## Appendix: Response of hydrogen-evolution Tafel slopes on a hydrogen-saturated palladium film

**Question.** A palladium contact film is the cathode in an acidic bath. Its surface is almost fully covered with adsorbed hydrogen, and its bulk is loaded to a steady content, so no net hydrogen enters the metal. How does the Tafel slope respond when one of the following is changed: overpotential, adsorption free energy, temperature or symmetry factor?

### Premises and conventions

The elementary steps, with * a surface site, are

- Volmer: H⁺ + e⁻ + * ⇌ H*
- Heyrovsky: H* + H⁺ + e⁻ → H₂ + *
- Tafel: 2H* → H₂ + 2*

The overpotential $\eta$ is negative for hydrogen evolution, and the cathodic current density $j$ is counted positive. Let $f=e/k_BT=F/RT$ and $x=-f\eta>0$. The sites are equivalent and their occupants do not interact. Activities at the surface are fixed, and the reverse of the rate-controlling step is left out. The apparent transfer coefficient and the Tafel slope are

$$\alpha=\frac{d\ln j}{dx},\qquad b=\frac{d(-\eta)}{d\log_{10}j}=\frac{\ln 10}{\alpha f}.$$

### The result

With the Volmer step in quasi-equilibrium, the coverage $\theta$ obeys

$$\frac{\theta}{1-\theta}=K e^{x}=e^{w},\qquad K=e^{-\Delta G/k_BT},\qquad w=\frac{-e\eta-\Delta G}{k_BT}.$$

Here $\Delta G$ is the free energy of adsorption per atom at $\eta=0$, without the configurational term of the sites. It follows that $d\ln\theta/dx=1-\theta$.

Each H₂ molecule consumes two electrons in the steady state. With rate constants $k_H$ and $k_T$ per unit area, and symmetry factor $\beta$, the two cases are

$$j_H=2Fk_H\,\theta e^{\beta x}\;\Rightarrow\;\alpha_H=\beta+1-\theta,$$

$$j_T=2Fk_T\,\theta^2\;\Rightarrow\;\alpha_T=2(1-\theta).$$

At 298.15 K and an assumed $\beta$ of 0.5, Heyrovsky control takes $b$ from 39.4 mV per decade at low coverage to 118 mV at full coverage. Tafel control starts at 29.6 mV and ends in the limiting current $2Fk_T$, where $b$ diverges.

If the Volmer step controls and the Tafel step is in quasi-equilibrium, $\theta$ stays at $K/(1+K)$ for every $\eta$. Then $\alpha=\beta$, and $b$ is 118 mV.

### Prediction by reasoning

The starting point is $-\eta$ = 0.20 V with an assumed $\Delta G$ of 0.10 eV, which gives $\theta$ = 0.980. Volmer control would leave the coverage at 0.0200, so the saturated surface of this model requires one of the other two cases.

1. **Smaller overpotential.** Sites become free, $1-\theta$ grows, and both slopes fall. For Heyrovsky control the fall is bounded by the factor $(1+\beta)/\beta=3$. For Tafel control $\alpha_T$ starts near zero, so the relative fall is much larger.

2. **Weaker adsorption.** Raising $\Delta G$ lowers $w$ just as a smaller $-\eta$ does. Both slopes fall again. A simultaneous change of $k_H$ or $k_T$ shifts the current but leaves the slope at given $\theta$ unchanged.

3. **Higher temperature.** The factor $1/f$ grows, which raises $b$. Since $-e\eta>\Delta G$, heating also lowers $w$ and frees sites, which lowers $b$. With $\Delta G$ and $\beta$ assumed independent of temperature, differentiation at fixed $\eta$ gives

$$\frac{d\ln b_H}{d\ln T}=1-\frac{w\,\theta(1-\theta)}{\beta+1-\theta},\qquad \frac{d\ln b_T}{d\ln T}=1-w\theta.$$

 At the starting point these are 0.853 and −2.81. Heating therefore raises the Heyrovsky slope and lowers the Tafel-control slope.

4. **Smaller symmetry factor.** Only $\alpha_H$ contains $\beta$. The Heyrovsky slope rises, by a factor below the ratio of the old $\beta$ to the new one, because $1-\theta$ adds to both values. The Tafel-control slope stays the same.

### Prediction by calculation

Each row changes one quantity from the starting point. The new values of $\Delta G$ and $\beta$ are assumed.

| Change | $\theta$ | $b_H$ (mV per decade) | $b_T$ (mV per decade) |
|---|---|---|---|
| none | 0.980 | 114 | 1480 |
| $-\eta$ to 0.12 V | 0.685 | 72.6 | 94.0 |
| $\Delta G$ to 0.25 eV | 0.125 | 43.0 | 33.8 |
| $T$ to 348.15 K | 0.966 | 129 | 1000 |
| $\beta$ to 0.4 | 0.980 | 141 | 1480 |

**Answer.** Reducing the overpotential or weakening adsorption lowers both slopes. Heating separates the two mechanisms by sign: $b_H$ changes by a factor of 1.14 and $b_T$ by 0.678. The smaller $\beta$ multiplies $b_H$ by 1.24 and leaves $b_T$ unchanged. These values belong to the model with the assumed parameters.

At which overpotentials does heating separate the two mechanisms by sign? The slopes $b_H$ and $b_T$ are plotted against $-\eta$ at 298.15 K and 348.15 K, with $\Delta G$ = 0.10 eV and $\beta$ = 0.5 held fixed. Heating raises $b_H$ over the whole range shown, whereas it raises $b_T$ at small $-\eta$ and lowers it only beyond the point where the two Tafel-control curves cross.

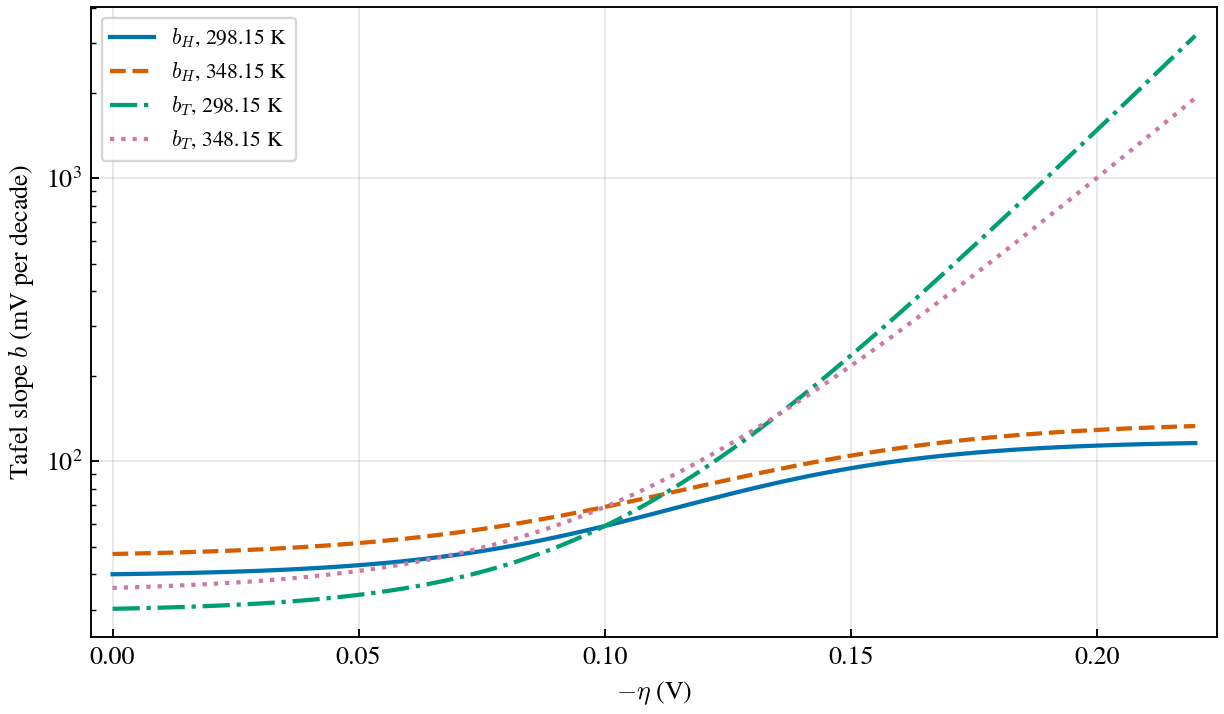

